# Neutron threshold for upset by elastic recoil

I want the smallest neutron kinetic energy at which one elastic collision can put the critical charge $Q_c$ on a memory node. The neutron carries no charge, so in this model the ionization comes from the struck nucleus. The problem has two parts: how much energy the nucleus can take from the neutron, and how much charge that energy can deliver.

## Premises and conventions

I write $m$ for the neutron mass, $E_n$ for its kinetic energy before the collision, $M$ for the mass of the nucleus and $T$ for the kinetic energy of the recoil. The elementary charge $e$ is positive, and $Q$ and $Q_c$ are magnitudes. All energies refer to the laboratory frame.

1. The nucleus is free and at rest before the collision.
2. The collision is elastic: the same two particles leave it, with no internal excitation. One such collision supplies all the charge for the upset.
3. The mass ratio is set equal to the mass number, $M = Am$ with $A \ge 1$. If a measured ratio $M/m$ is preferred, it replaces $A$ in every formula below.
4. One electron-hole pair costs the energy $w$, and each collected pair contributes one charge $e$ to the node. There is no charge multiplication.
5. The cell upsets if and only if $Q \ge Q_c$.
6. All recoil energy is taken as collected ionization.
7. The kinematics is Newtonian. I lift this premise in a later section and bound the change.

## From critical charge to required recoil energy

By premises 4 and 6, a recoil of energy $T$ creates $T/w$ collected pairs, so

$$Q = \frac{eT}{w}.$$

The condition $Q \ge Q_c$ is therefore the same as

$$T \ge T_c, \qquad T_c = \frac{wQ_c}{e}.$$

Here $Q_c/e$ is a pure number, the number of pairs needed, and $T_c$ has the unit of $w$.

## Recoil energy at a given angle

Let $\mathbf p$ be the neutron momentum before the collision, $\mathbf p'$ the neutron momentum after it, and $\mathbf P$ the momentum of the recoil. Momentum conservation gives $\mathbf p' = \mathbf p - \mathbf P$. With $\varphi$ the angle between $\mathbf P$ and $\mathbf p$,

$$p'^2 = p^2 + P^2 - 2pP\cos\varphi .$$

I insert this in the conservation of kinetic energy:

$$\frac{p^2}{2m} = \frac{p^2 + P^2 - 2pP\cos\varphi}{2m} + \frac{P^2}{2Am}.$$

The terms in $p^2$ cancel. Multiplying by $2m$ leaves

$$2pP\cos\varphi = P^2\left(1+\frac1A\right).$$

The root $P=0$ means that no energy was transferred. For a recoil with $P>0$ I divide by $P$ and get

$$P = \frac{2A}{A+1}\,p\cos\varphi .$$

Since $P$ is positive, $\cos\varphi$ is positive too, and the nucleus moves into the forward half-space. Its kinetic energy is

$$T = \frac{P^2}{2Am} = \frac{4A^2}{(A+1)^2}\,\frac{p^2\cos^2\varphi}{2Am}
= \frac{4A}{(A+1)^2}\,E_n\cos^2\varphi ,$$

where I used $E_n = p^2/(2m)$.

Because $\cos^2\varphi \le 1$, the largest transfer is

$$T_{\max} = kE_n, \qquad k = \frac{4A}{(A+1)^2},$$

and it belongs to the head-on collision, $\varphi=0$.

## The same maximum from the centre-of-mass frame

I repeat the calculation by a second route, so that a slip in the first would show. For neutron speed $v$ the centre of mass moves at

$$V = \frac{mv}{m+Am} = \frac{v}{A+1}.$$

In the centre-of-mass frame the nucleus arrives with speed $V$. An elastic collision turns its velocity and leaves its speed unchanged. If the neutron is deflected by $\theta$ in this frame, the nucleus leaves opposite to the neutron. Going back to the laboratory frame, the recoil velocity has the components

$$u_\parallel = V(1-\cos\theta), \qquad u_\perp = -V\sin\theta .$$

Hence $(u/V)^2 = (1-\cos\theta)^2+\sin^2\theta = \left(2\sin\frac{\theta}{2}\right)^2$, and

$$T = \frac{Am}{2}\,\frac{4v^2}{(A+1)^2}\sin^2\frac{\theta}{2}
= kE_n\sin^2\frac{\theta}{2}.$$

The maximum lies at $\theta=\pi$, where the neutron is turned back in this frame, and equals $kE_n$ as before.

## The threshold

Suppose an upset occurs. Then $T \ge T_c$, while kinematics requires $T \le kE_n$. Together these give $kE_n \ge T_c$, or

$$\boxed{E_n \ge E_{\rm th} = \frac{(A+1)^2}{4A}\,\frac{wQ_c}{e}}$$

This proves that the condition is necessary. The bound cannot be raised within the premises: at $E_n=E_{\rm th}$ the head-on collision obeys both conservation laws and gives $T=T_c$, hence $Q=Q_c$.

The condition does not say that every collision above threshold causes an upset. Inserting the angular result in $T\ge T_c$ gives

$$\cos^2\varphi \ge \frac{E_{\rm th}}{E_n}.$$

At threshold the allowed recoil directions shrink to $\varphi=0$. At twice the threshold they fill the cone $\varphi\le\pi/4$.

## What incomplete collection does

Premise 6 is the choice most favourable to an upset. To see this, let a fraction $\eta$ of the recoil energy, with $0<\eta\le1$, become collected ionization. Then $Q=\eta eT/w$, the required recoil energy becomes $T_c/\eta$, and the threshold becomes

$$E_{\rm th}(\eta) = \frac{E_{\rm th}}{\eta} \ge E_{\rm th}.$$

The boxed inequality therefore remains a necessary condition when part of the energy is lost on the way to the node or goes into atomic motion. For a nucleus struck inside a plug, setting $\eta=1$ counts energy left in the plug as if it had made pairs in the node.

## Dependence on the mass number

The kinematic factor can be rewritten as

$$\frac{(A+1)^2}{4A} = 1+\frac{(A-1)^2}{4A},$$

so it is at least 1, with equality at $A=1$. Its derivative,

$$\frac{d}{dA}\,\frac{(A+1)^2}{4A} = \frac{A^2-1}{4A^2},$$

is positive for $A>1$. At fixed $w$ and $Q_c$, a heavier nucleus has a higher threshold. Expanding the square gives $(A+2+1/A)/4$, so the factor grows as $A/4$ for large $A$.

## Lifting the Newtonian premise

Let $\varepsilon=E_n+mc^2$ be the total neutron energy. The momenta obey

$$p^2c^2=\varepsilon^2-m^2c^4=E_n^2+2mc^2E_n, \qquad P^2c^2=T^2+2Mc^2T .$$

After the collision the neutron has total energy $\varepsilon-T$, so

$$(\varepsilon-T)^2-m^2c^4 = p^2c^2+P^2c^2-2pPc^2\cos\varphi .$$

Substituting the expressions for $p^2c^2$ and $P^2c^2$ and cancelling equal terms leaves

$$pPc^2\cos\varphi = T(\varepsilon+Mc^2).$$

I square this, replace $P^2c^2$ by $T^2+2Mc^2T$, and divide by $T>0$:

$$T = \frac{2Mc^2\,p^2c^2\cos^2\varphi}{(\varepsilon+Mc^2)^2-p^2c^2\cos^2\varphi}.$$

The denominator is positive because $\varepsilon>pc$. As $\cos^2\varphi$ grows, the numerator rises and the denominator falls, so the maximum again lies at $\varphi=0$. There the denominator equals $(m+M)^2c^4+2Mc^2E_n$. With $M=Am$ and $x=E_n/(mc^2)$,

$$T_{\max}^{\rm rel} = kE_n\,\frac{1+x/2}{1+kx/2}.$$

Since $k\le1$, the fraction is at least 1, and it is at most $1+x/2$. Its derivative with respect to $x$ is $(1-k)/[2(1+kx/2)^2]\ge0$, so $T_{\max}^{\rm rel}$ rises with $E_n$ and reaches $T_c$ at one energy $E_{\rm rel}$. From $T_{\max}^{\rm rel}\ge kE_n$ I get $E_{\rm rel}\le E_{\rm th}$. The upper limit on the fraction gives

$$E_{\rm th} \le E_{\rm rel}\left(1+\frac{E_{\rm rel}}{2mc^2}\right)
\le E_{\rm rel}\left(1+\frac{E_{\rm th}}{2mc^2}\right).$$

Both bounds together read

$$\frac{E_{\rm th}}{1+E_{\rm th}/(2mc^2)} \le E_{\rm rel} \le E_{\rm th}.$$

Relativity can lower the threshold, by a relative amount no larger than $E_{\rm th}/(2mc^2)$.

## Illustration: tungsten recoil above a 2 fC node

I take a tungsten nucleus of mass number 184 in a contact plug above a model semiconductor node with $Q_c=$ 2 fC. The pair energy of the node is an assumed $w=$ 3.6 eV. All recoil energy is counted as collected, including any that the plug would absorb.

**Charge.** The node needs $Q_c/e=$ 12483 pairs, which corresponds to a recoil energy $T_c=$ 44.9 keV.

**Kinematics.** The kinematic factor $1/k$ is 46.5. A head-on collision thus passes 2.15 % of the neutron energy to the nucleus.

**Threshold.** The product is

$E_{\rm th}=$ 2.090 MeV.

**Relativistic check.** Solving $T_{\max}^{\rm rel}=T_c$ gives $E_{\rm rel}=$ 2.087 MeV. This is 0.109 % below the Newtonian value, within the derived bound of 0.111 %.

**A neutron below threshold.** At $E_n=$ 1 MeV, the largest charge from one elastic tungsten recoil is $eE_n/w$ divided by the kinematic factor, or 0.957 fC. This is less than $Q_c$, so such a neutron cannot upset the model cell by this process.

The plot below shows the Newtonian threshold $E_{\rm th}$ against the mass number of the struck nucleus, with $Q_c=$ 2 fC and $w=$ 3.6 eV held fixed, together with its large-$A$ form $AT_c/4$. The threshold rises with $A$ and approaches this form for heavy nuclei. At tungsten it lies above the line $E_n=$ 1 MeV, while for light nuclei it lies below that line.

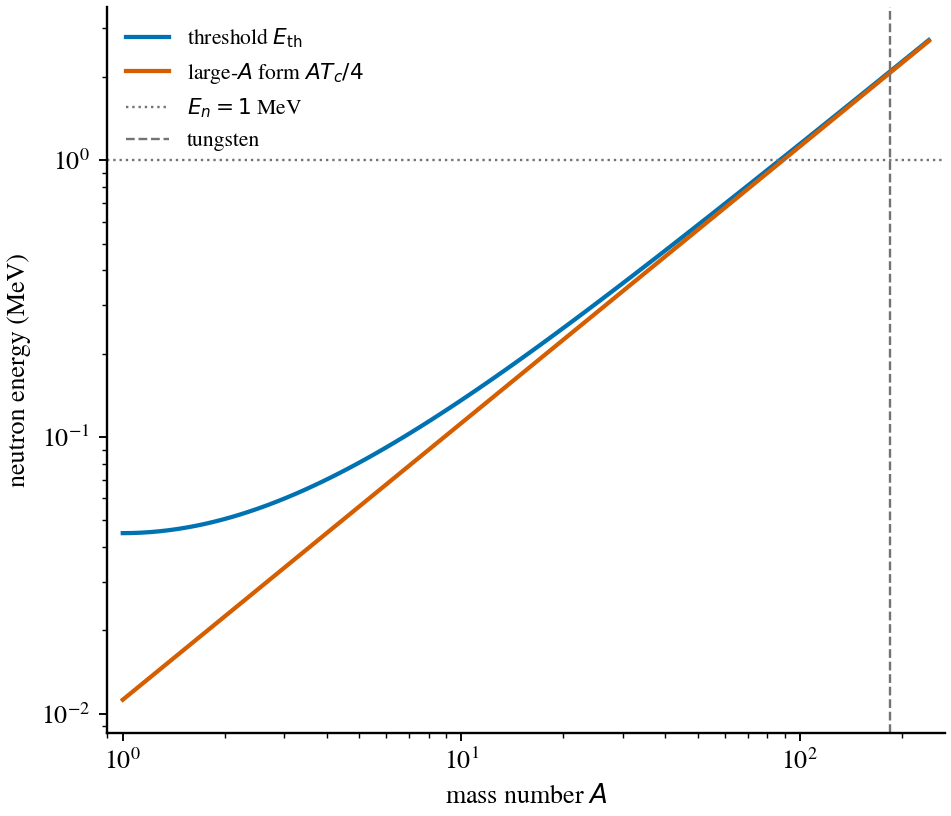

